Question: Reaction orders of the 2H, 3H and 4H interdimer channels on Si(100)

I describe deuterium on Si(100)-(2×1) as atoms sitting on the ends of surface dimers, at most one atom per end. D₂ leaves from facing ends of two adjacent dimers in a row. The channels are called 2H, 3H and 4H after the number of hydrogen atoms (here D) that the two dimers hold before desorption. Two atoms may prefer to share a dimer, and I assume that the dimers are otherwise independent.

In what order in the coverage θ does each channel run? I can argue for 2, 3 and 4 by counting atoms, and for 1, 3/2 and 2 by assuming that the atoms are paired. Which set applies at θ = 0.01, and how does one go over into the other when the temperature changes?

Answer

Both sets are limits of one formula. With b the Boltzmann factor of pairing and m = 2, 3, 4 the number of atoms initially present, the order is

nₘ = (m − 4θ)(1 + S) / [2(1 − θ)S],   S = √[1 + 4(b − 1)θ(1 − θ)].

At low coverage it tends to m when bθ ≪ 1 and to m/2 when bθ ≫ 1. The derivation follows.

1. Premises and conventions

(a) Each dimer has two ends, A and B, and each end holds zero or one atom. The coverage θ is the number of atoms divided by the number of ends, with 0 < θ < 1.

(b) Two atoms on one dimer have an energy lower by ε ≥ 0 than two atoms on two separate dimers. There is no interaction between dimers. I write b = exp(ε/k_BT), so b = 1 means no effective pairing.

(c) Diffusion restores equilibrium between desorption events. The dimer populations then depend on the current θ and on T alone.

(d) The rows are long, and all A ends lie on one side of the row. The A ends of two adjacent dimers form one facing pair, and their B ends form another.

(e) A facing pair with both ends occupied releases D₂ with a rate constant κₘ. This constant depends on T and on m, but not on θ.

The order of a channel with rate Rₘ is the local slope nₘ = d ln Rₘ / d ln θ at fixed T.

2. Populations of the dimers

Let z be the statistical weight of one atom on an otherwise empty dimer, at a specified end. It contains the chemical potential. An empty dimer has weight 1. A dimer with one atom has weight 2z, since the atom can sit at either end. A dimer with two atoms has weight bz². The sum of the weights is

Q = 1 + 2z + bz².

The fractions of dimers with zero, one and two atoms are therefore

d₀ = 1/Q,   d₁ = 2z/Q,   d₂ = bz²/Q.

Eliminating z gives the law of mass action for pairing,

d₀d₂/d₁² = b/4.

The factor 1/4 comes from the two positions of a single atom.

Now let x = d₁/2. This is the probability that a given end is occupied while the other end of the same dimer is empty. A given end is occupied with probability θ = x + d₂, so

d₂ = θ − x,   d₀ = 1 − θ − x.

Inserting these into the law of mass action gives

(θ − x)(1 − θ − x) = bx²,

(b − 1)x² + x − θ(1 − θ) = 0.

For b > 1 the product of the two roots is negative, so there is one positive root, x = (S − 1)/[2(b − 1)], with S as defined above. Multiplying numerator and denominator by S + 1 and using S² − 1 = 4(b − 1)θ(1 − θ) gives

x = 2θ(1 − θ)/(1 + S).

At b = 1 the quadratic becomes linear and gives x = θ(1 − θ). The last formula gives the same, because then S = 1.

3. Rates of the three channels

Take one facing pair, say the A ends of two neighbours. Both A ends must be occupied. The B ends decide which channel it is. Since the dimers are independent, the probabilities multiply.

2H: both B ends are empty. Each dimer contributes x = d₁/2, so
P₂ = (d₁/2)².

3H: one B end is occupied. One dimer contributes d₁/2 and the other d₂, and either of the two can be the full one, so
P₃ = 2(d₁/2)d₂ = d₁d₂.

4H: both B ends are occupied, so
P₄ = d₂².

A long row has one adjacent pair of dimers per dimer and two facing pairs for each of these. The number of D₂ molecules released per dimer and unit time is therefore

Rₘ = 2κₘPₘ.

Each molecule removes two atoms, and each dimer has two ends, so −dθ/dt = R₂ + R₃ + R₄.

The three probabilities have a simple sum:

P₂ + P₃ + P₄ = (d₁/2 + d₂)² = θ².

This is the probability that two independent ends are both occupied. Pairing redistributes this sum among the channels and leaves its value unchanged.

4. The order at any coverage

In terms of z the three probabilities are

P₂ = z²/Q²,   P₃ = 2bz³/Q²,   P₄ = b²z⁴/Q².

All have the form (constant at fixed T) × zᵐ/Q². Hence

d ln Pₘ/d ln z = m − 2 d ln Q/d ln z.

The last derivative is the mean number of atoms per dimer:

d ln Q/d ln z = (2z + 2bz²)/Q = d₁ + 2d₂ = 2θ.

So d ln Pₘ/d ln z = m − 4θ. What remains is to convert from ln z to ln θ.

Let N be the number of atoms on a dimer, and let ⟨…⟩ be the average over dimers. The mean is ⟨N⟩ = 2θ. Each term of its numerator is proportional to a power zᴺ, so a derivative with respect to ln z brings down another factor N. The derivative of 1/Q supplies the subtraction:

d(2θ)/d ln z = ⟨N²⟩ − ⟨N⟩².

With d₁ = 2x and d₂ = θ − x, the right-hand side is

⟨N²⟩ − ⟨N⟩² = 2x + 4(θ − x) − 4θ²
= 4θ(1 − θ) − 2x
= 4θ(1 − θ)[1 − 1/(1 + S)]
= 4θ(1 − θ)S/(1 + S).

Therefore

d ln z/d ln θ = 2θ/(⟨N²⟩ − ⟨N⟩²) = (1 + S)/[2(1 − θ)S].

Since κₘ does not depend on θ, the order of Rₘ is that of Pₘ. The product of the two derivatives is

nₘ = (m − 4θ)(1 + S)/[2(1 − θ)S].

Written out for the three channels:

n₂ = (1 − 2θ)(1 + S)/[(1 − θ)S]
n₃ = (3 − 4θ)(1 + S)/[2(1 − θ)S]
n₄ = 2(1 + 1/S)

The 2H order passes through zero at θ = 1/2 and the 3H order at θ = 3/4, whatever the pairing energy. Beyond its zero each of these orders is negative, so adding atoms lowers the probability Pₘ of the configuration that the channel needs.

5. The two limits and the crossover

No effective pairing. For b = 1 we have S = 1, and the probabilities become

P₂ = θ²(1 − θ)²,   P₃ = 2θ³(1 − θ),   P₄ = θ⁴.

The orders are nₘ = (m − 4θ)/(1 − θ). They tend to 2, 3 and 4 as θ → 0. For the 4H channel the order is 4 at every coverage.

Strong pairing at low coverage. Let θ → 0 while bθ → ∞. Then S grows as 2√(bθ), and x approaches √(θ/b). The ratio x/θ approaches 1/√(bθ) and vanishes, so d₂ approaches θ: nearly all atoms are in pairs. The leading forms are

P₂ ≃ θ/b,   P₃ ≃ 2θ^(3/2)/√b,   P₄ ≃ θ².

The orders are 1, 3/2 and 2. The 2H channel is of first order because the law of mass action makes the number of singly occupied dimers proportional to √θ, and this channel needs two of them.

Between the limits. Keep u = bθ fixed and let θ → 0. Then 4(b − 1)θ(1 − θ) = 4(u − θ)(1 − θ) tends to 4u, and

nₘ → (m/2)[1 + 1/√(1 + 4bθ)].

All three orders thus shrink by a common factor as pairing sets in. Strong pairing means bθ ≫ 1, so a large b by itself is not enough. At any fixed b, dilution to θ → 0 ends in the orders 2, 3 and 4. The orders 1, 3/2 and 2 belong to the window 1/b ≪ θ ≪ 1.

A convenient marker of the crossover is n₄ = 3, halfway between 2 and 4. It requires S = 2, that is

b = 1 + 3/[4θ(1 − θ)].

For ε > 0 and fixed θ, this fixes the crossover temperature:

T× = ε / (k_B ln{1 + 3/[4θ(1 − θ)]}).

6. The order of the total rate

The total rate R = R₂ + R₃ + R₄ has the order

n = (R₂n₂ + R₃n₃ + R₄n₄)/R,

because dR/d ln θ is the sum of the Rₘnₘ. If the three κₘ are equal to κ, the sum found in section 3 gives R = 2κθ². The total order is then 2 at every coverage and every pairing energy, although the separate orders change. Within these premises, a total order other than 2 requires unequal rate constants.

7. Numbers for θ = 0.01

I take a model of D on Si(100) with an assumed, temperature-independent pairing energy ε = 0.25 eV. The values below are those of this model. The orders and the shares do not need the κₘ.

The crossover marker lies at T× = 668 K. At this temperature b = 76.8.

One case in full, at T = 600 K:

ε/k_BT = 4.84
b = 126
S = 2.44
d₁ = 2x = 0.0115
d₂ = θ − x = 0.00424

The same steps at four temperatures give the orders:

T (K) | b | n₂ | n₃ | n₄
400 | 1410 | 1.12 | 1.69 | 2.27
600 | 126 | 1.40 | 2.11 | 2.82
800 | 37.6 | 1.62 | 2.45 | 3.28
1000 | 18.2 | 1.75 | 2.65 | 3.54

Heating lowers b and with it S, so every order in the table rises with temperature. The marker T× lies between the second and the third row.

How does the paired set of orders go over into the unpaired set on heating? The figure shows n₂, n₃ and n₄ against temperature at fixed θ = 0.01 and ε = 0.25 eV, with T× marked. The orders climb smoothly from close to 1, 3/2 and 2 at the cold end towards 2, 3 and 4 at the hot end, so T× marks the middle of a broad crossover and not a sharp switch.

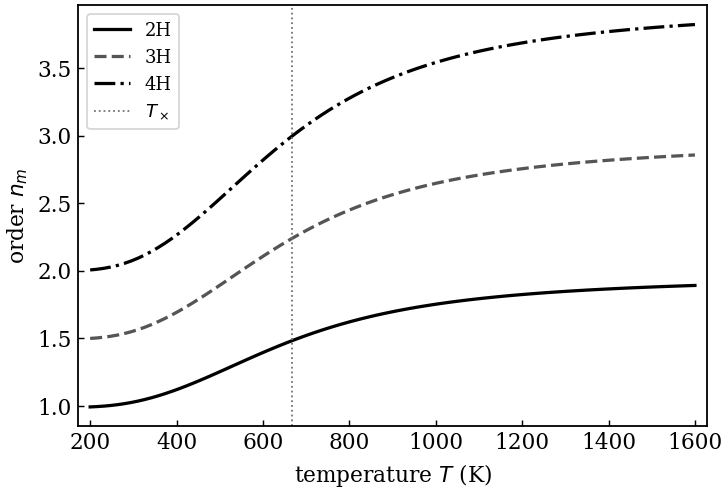

The shares Pₘ/θ² tell how the occupied facing pairs divide among the channels:

T (K) | 2H | 3H | 4H
400 | 0.0537 | 0.356 | 0.590
600 | 0.332 | 0.488 | 0.180
800 | 0.596 | 0.352 | 0.0520
1000 | 0.743 | 0.238 | 0.0190

These are shares of configurations. Multiplying each by its κₘ and normalising the products turns them into shares of the desorption rate.

For a finite change of coverage the order has to be integrated over ln θ. Halving the coverage from θ = 0.01 at T = 600 K multiplies the channel rates by

2H: 0.363
3H: 0.217
4H: 0.130

The corresponding mean orders, −ln(factor)/ln 2, are 1.46, 2.20 and 2.94.

So at this coverage neither set of integers and half-integers describes the model throughout the table. The orders move from near the paired set towards the unpaired set as the temperature rises, and the formula for nₘ supplies the values in between.